# The T² specific heat of a two-dimensional Fermi liquid with spin and valley degeneracy

## Result

An isotropic two-dimensional Fermi liquid has $N$ degenerate flavours: $N=2$ for spin alone, $N=4$ for spin and two valleys. To second order in the backscattering amplitudes, its specific heat at fixed density contains the term

$$\frac{\delta C}{A}=-\frac{3\zeta(3)}{2\pi}\,k_B\left(\frac{k_BT}{\hbar v_F^*}\right)^2\left[f_c^2(\pi)+(N^2-1)f_s^2(\pi)\right]. \tag{1}$$

Two valleys thus replace the factor 3 of the spin-only case by 15. For a weak repulsive contact interaction $U$, with $u=mU/(2\pi\hbar^2)$, the amplitudes are $f_c(\pi)=(N-1)u$ and $f_s(\pi)=-u$. Relative to the ideal-gas specific heat $C_0$,

$$\frac{\delta C}{C_0}=-\frac{9(N-1)\zeta(3)}{\pi^2}\,u^2\,\frac{T}{T_F}. \tag{2}$$

Summing the particle–particle ladder replaces $u$, to leading logarithmic order, by

$$u_T=\frac{u}{1+u\ln(T_F/T)}, \tag{3}$$

so that $\delta C\propto T^2/\ln^2(T_F/T)$ as $T\to0$.

## Premises and conventions

- $A$ is the area, $t=k_BT\ll E_F=k_BT_F$, and $\tau$ is imaginary time divided by $\hbar$, with $0<\tau<1/t$.
- Each flavour has mass $m$, energy $\xi=\hbar^2k^2/2m-\mu$ and density of states $N_0=m/(2\pi\hbar^2)=k_F/(2\pi\hbar v_F)$. The total density of states is $\nu=NN_0$.
- The contact interaction is $U\sum_{a<b}\int d^2r\,n_an_b$, with the same $U$ for every pair of flavours.
- The amplitude for two quasiparticles with opposite momenta is the flavour operator
$$\hat\Gamma=\frac1\nu\left[f_c(\pi)\,1+f_s(\pi)\sum_{A=1}^{N^2-1}\lambda_A\otimes\lambda_A\right],\qquad \mathrm{Tr}\,\lambda_A=0,\quad \mathrm{Tr}\,\lambda_A\lambda_B=N\delta_{AB}.$$
For $N=4$ the $\lambda_A$ are the 15 products of spin and valley Pauli matrices, including unit matrices but excluding the overall identity.

The proof treats the contact gas first, then extends the flavour structure, and finally sums the Cooper logarithms.

## Step 1. The second-order free energy in real space

The first-order energy $Un_an_b$ is independent of temperature at fixed density. The corresponding mean-field shift is independent of momentum and is absorbed in $\mu$. What remains at second order is, for each pair of flavours,

$$\frac{F_2}{A}=-\frac{U^2}{2}\int d^2r\int_0^{1/t}d\tau\,\left[G(r,\tau)G(r,-\tau)\right]^2. \tag{4}$$

Here $G(-\mathbf r,\tau)=G(\mathbf r,\tau)$ by isotropy. The density per flavour is $N_0t\ln(1+e^{\mu/t})$ for the free propagator, so fixing it keeps $\mu=E_F$ up to terms exponentially small in $E_F/t$.

For $k_Fr\gg1$, the angular integral in the Fourier transform gives $J_0(kr)\simeq\sqrt{2/(\pi kr)}\cos(kr-\pi/4)$. Linearise $\xi=\hbar v_F(k-k_F)$ and put $s=r/(\hbar v_F)$, $\varphi=k_Fr-\pi/4$. Then

$$G(r,i\varepsilon)=N_0\sqrt{\frac{2}{\pi k_Fr}}\int_{-\infty}^{\infty}d\xi\,\frac{\cos(\varphi+\xi s)}{i\varepsilon-\xi}.$$

For $\varepsilon>0$ the exponential $e^{i\xi s}$ is closed in the upper half-plane and encloses the pole; $e^{-i\xi s}$ is closed below and gives zero. For $\varepsilon<0$ the roles are exchanged. Hence

$$G(r,i\varepsilon)=-i\pi N_0\sqrt{\frac{2}{\pi k_Fr}}\;\mathrm{sgn}(\varepsilon)\,e^{i\varphi\,\mathrm{sgn}\varepsilon}\,e^{-|\varepsilon|s}.$$

The fermionic frequencies are $\varepsilon_n=(2n+1)\pi t$, and $\sum_{n\ge0}e^{-(2n+1)z}=1/(2\sinh z)$. With $S=\sinh[\pi t(s+i\tau)]$,

$$G(r,\tau)=-iK\left[\frac{e^{i\varphi}}{S}-\frac{e^{-i\varphi}}{\bar S}\right],\qquad K=\frac{\pi N_0t}{2}\sqrt{\frac{2}{\pi k_Fr}}. \tag{5}$$

## Step 2. Backscattering is isolated

Changing $\tau\to-\tau$ exchanges $S$ and $\bar S$. Therefore

$$G(r,\tau)G(r,-\tau)=K^2\left[\frac1{S^2}+\frac1{\bar S^2}-\frac{2\cos2\varphi}{|S|^2}\right].$$

The first two terms carry small momentum transfer and the last carries transfer near $2k_F$. The part of the square that does not oscillate with $r$ is

$$K^4\left[\left(\frac1{S^2}+\frac1{\bar S^2}\right)^2+\frac2{|S|^4}\right]
=K^4\left[\frac1{S^4}+\frac1{\bar S^4}+\frac4{|S|^4}\right]. \tag{6}$$

The terms $S^{-4}$ and $\bar S^{-4}$ contain propagators moving in one direction. Their $\tau$ integrals vanish: $S^{-4}$ is periodic in $\tau$ and depends on $s+i\tau$, so its integral over a period is independent of $s>0$, and it tends to zero as $s\to\infty$. The same holds for the conjugate.

The surviving $4/|S|^4$ contains both directions of motion. Half of it comes from small momentum transfer and half from transfer near $2k_F$.

To integrate it, set $y=2\pi ts$. From $\int_0^\pi d\theta/(a+\sin^2\theta)=\pi/\sqrt{a(a+1)}$, differentiation with respect to $a$ and the substitution $a=\sinh^2(y/2)$ give

$$\int_0^{1/t}\frac{d\tau}{|S|^4}=\frac4t\,\frac{\cosh y}{\sinh^3y}. \tag{7}$$

The oscillating terms do not change the $T^3$ coefficient. Their $\tau$-integrated amplitudes are proportional to $t^3\cosh y/\sinh^3y$ and $t^3/\sinh^3y$. These functions are odd in $y\propto t$, so at fixed $r$ they expand in even powers of $T$. Integration by parts against $e^{2ik_Fr}$ or $e^{4ik_Fr}$ expresses the integrals through this expansion at $r\sim1/k_F$.

## Step 3. The coefficient of T³

Since $K^4=\pi^2N_0^4t^4/(4k_F^2r^2)$, equations (4), (6) and (7) give

$$\frac{F_2}{A}=-\frac{4\pi^3U^2N_0^4t^3}{k_F^2}\int_{y_0}^{\infty}\frac{dy}{y}\,\frac{\cosh y}{\sinh^3y},\qquad y_0=\frac{2\pi tr_0}{\hbar v_F}, \tag{8}$$

where $r_0\sim1/k_F$ is a short-distance limit. The small-$y$ expansion is $\cosh y/\sinh^3y=1/y^3-y/15+\dots$. The term $1/y^3$ contributes $t^3/(3y_0^3)$ to the product of $t^3$ and the integral, which is independent of temperature. After its subtraction the lower limit can be set to zero at order $T^3$:

$$J=\int_0^\infty\frac{dy}{y}\left(\frac{\cosh y}{\sinh^3y}-\frac1{y^3}\right).$$

Use $\cosh y/\sinh^3y=\frac12\,d^2(\coth y)/dy^2$ and

$$\coth y=\frac1y+\sum_{n=1}^{\infty}\frac{2y}{y^2+n^2\pi^2}.$$

With $a_n=n\pi$ and then $y=a_n\tan\alpha$,

$$J=\sum_{n=1}^\infty\int_0^\infty dy\,\frac{2y^2-6a_n^2}{(y^2+a_n^2)^3}
=\sum_{n=1}^\infty\frac1{a_n^3}\int_0^{\pi/2}d\alpha\,(2\sin^2\alpha\cos^2\alpha-6\cos^4\alpha).$$

The angular integral is $-\pi$, so

$$J=-\frac{\zeta(3)}{\pi^2}. \tag{9}$$

Using $u=UN_0$ and $N_0=k_F/(2\pi\hbar v_F)$, the $T^3$ term per pair of flavours is

$$\frac{\delta F_{\rm pair}}A=\frac{\zeta(3)}{\pi}\,\frac{u^2(k_BT)^3}{(\hbar v_F)^2}. \tag{10}$$

Corrections to (5) from band curvature and from the next term of the Bessel asymptotics carry a factor $t/E_F$ at the thermal distance $r\sim\hbar v_F/t$, and so enter there at $T^4$. At $r\sim1/k_F$, the Sommerfeld expansion of the propagator gives even powers of $T$. Neither modifies (10).

## Step 4. Flavour structure and the Fermi-liquid form

Let $P$ exchange the flavours of the two particles. Direct scattering and fermionic exchange give, for the contact gas, $\hat\Gamma=U(1-P)$. Since $P^2=1$ and $\mathrm{Tr}\,P=N$,

$$\mathrm{Tr}\,\hat\Gamma^2=2U^2(N^2-N)=4U^2\,\frac{N(N-1)}2.$$

The last factor is the number of pairs. Summing (10) over pairs therefore gives

$$\frac{\delta F}{A}=\frac{\zeta(3)}{4\pi}\,\frac{(k_BT)^3}{(\hbar v_F)^2}\,N_0^2\,\mathrm{Tr}\,\hat\Gamma^2. \tag{11}$$

For a general backscattering amplitude, each second-order contribution contains the same two propagators for either direction of motion, because the flavours are degenerate. Summing over initial and final flavours produces $\mathrm{Tr}\,\hat\Gamma^2$ with the same coefficient. Expressing the propagators through quasiparticles replaces $v_F$ by $v_F^*$ and $N_0$ by $\nu/N$, with the quasiparticle residues included in $\hat\Gamma$.

The trace rules for $\lambda_A$ give

$$\mathrm{Tr}\,\hat\Gamma^2=\frac{N^2}{\nu^2}\left[f_c^2(\pi)+(N^2-1)f_s^2(\pi)\right].$$

Inserting this in (11) and applying $C=-T\,\partial^2F/\partial T^2$ to $T^3$, which gives $-6T^2$, proves (1).

For the contact gas, $P=N^{-1}(1+\sum_A\lambda_A\otimes\lambda_A)$. Comparing $U(1-P)$ with the definition of $\hat\Gamma$ gives $f_c(\pi)=(N-1)u$ and $f_s(\pi)=-u$. The bracket in (1) becomes $2N(N-1)u^2$. Division by

$$\frac{C_0}{A}=\frac{\pi^2}{3}\nu k_B^2T,\qquad mv_F^2=2k_BT_F,$$

proves (2). For $N=4$ the bracket is $24u^2$ and the coefficient in (2) is $-27\zeta(3)/\pi^2$.

## Step 5. Cooper renormalisation

Now retain all orders of the particle–particle ladder. For each pair of flavours,

$$\frac{F_{\rm pp}}A=t\sum_m\int\frac{d^2q}{(2\pi)^2}\ln\left[1+U\Pi(q,i\Omega_m)\right], \tag{12}$$

where $\Pi$ is the Fourier transform of $G^2(r,\tau)$. The first-order term is $Un_an_b$, and the second-order term is exactly (4).

The coupling $u$ is defined with pair energies limited to $|\xi|<E_F$. At zero total momentum and frequency, the Matsubara sum gives

$$\frac{\Pi(0,0)}{N_0}=\int_{-E_F}^{E_F}d\xi\,\frac{\tanh(\xi/2t)}{2\xi}
=\ln\frac{T_F}{T}+\ln\frac{2e^{\gamma}}{\pi}, \tag{13}$$

up to terms exponentially small in $E_F/t$; $\gamma$ is Euler's constant. Equation (13) follows by integration by parts and $\int_0^\infty dx\,\ln x\,\mathrm{sech}^2(x/2)/2=\ln(\pi/2)-\gamma$.

Choose an energy $\kappa$ and define $L_\kappa=\ln(E_F/\kappa)$ and $u_\kappa=u/(1+uL_\kappa)$. Then

$$1+U\Pi=(1+uL_\kappa)\left[1+u_\kappa\left(\frac{\Pi}{N_0}-L_\kappa\right)\right]. \tag{14}$$

Expand the logarithm in $u_\kappa$ at fixed $\kappa$:

- Constants in $q$ and $\Omega_m$ are local in space and time and give no $T^3$ term.
- The linear term in $\Pi$ gives $n_an_b$, which is fixed.
- The quadratic term in $\Pi$ gives (10) with $u$ replaced by $u_\kappa$.
- In higher terms, thermal momenta and frequencies enter through $\Pi/N_0-L_\kappa=\ln(\kappa/t)+g(\hbar v_Fq/t,\Omega_m/t)$, where $g$ contains no large logarithm.

The full expression is independent of $\kappa$. Evaluating the expanded $T^3$ coefficient at $\kappa=t$ removes the large logarithms from its higher terms. The leading term then contains $u_T^2$, with $u_T$ given by (3), and the next terms are smaller by a power of $u_T$. Since $du_T/d\ln T=u_T^2$, differentiating $u_T$ in the specific heat also produces terms of that higher order. This proves the replacement (3). For $u>0$ and $T\to0$, $u_T\to1/\ln(T_F/T)$, which gives the stated law for $\delta C$.

## Numerical illustration: a two-valley silicon MOSFET model

Consider a model inversion layer with two degenerate valleys, so $N=4$. The electron density is 10¹² cm$^{-2}$ and the temperature is 1 K. The effective mass is assumed to be 0.2 free-electron masses, and the contact coupling is assumed to be $u=$ 0.3. The quasiparticle velocity is set equal to $v_F$.

Four flavours give $k_F=\sqrt{\pi n}$. Hence $T_F=$ 69.4 K, $v_F=$ 103 km/s and $T/T_F=$ 0.0144.

Equation (3) gives $u_T=$ 0.132, and therefore $f_c(\pi)=$ 0.396 and $f_s(\pi)=$ −0.132. The ideal-gas and correction terms are

$$\frac{C_0}{A}=\frac{\pi^2}{3}\nu k_B^2T,\qquad
\frac{\delta C}{A}=-\frac{3\zeta(3)}{2\pi}k_B\left(\frac{k_BT}{\hbar v_F}\right)^2\left[f_c^2(\pi)+15f_s^2(\pi)\right].$$

Their values are 6.54 × 10⁻⁹ J K$^{-1}$ m$^{-2}$ and −5.40 × 10⁻¹² J K$^{-1}$ m$^{-2}$, respectively. The model's relative correction is $\delta C/C_0=$ −0.0825 %. With the unrenormalised coupling it would be −0.426 %; the Cooper logarithm reduces its magnitude by a factor of 5.16.

The scaled correction $-(\delta C/C_0)(T_F/T)$ falls steadily on cooling when the coupling is renormalised, whereas it stays constant for fixed $u$. Both curves are plotted against temperature for the two-valley model, with the electron density held at 10¹² cm$^{-2}$, the effective mass at 0.2 free-electron masses and $u=$ 0.3. A pure $T^2$ term in $\delta C$ would give a horizontal line, so the widening gap on cooling is the effect of the Cooper logarithm.

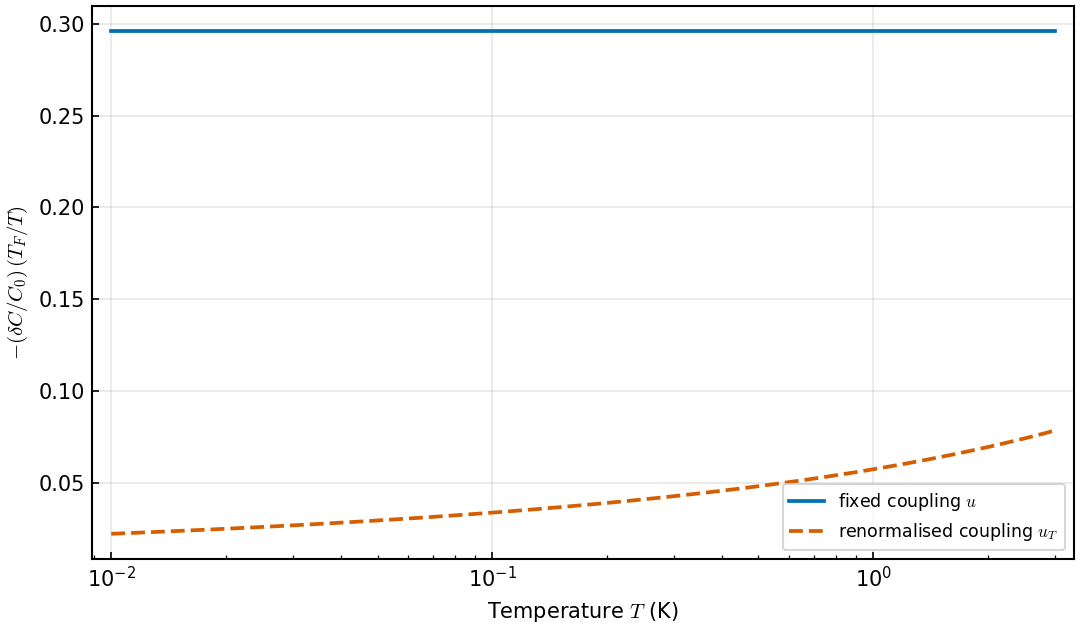

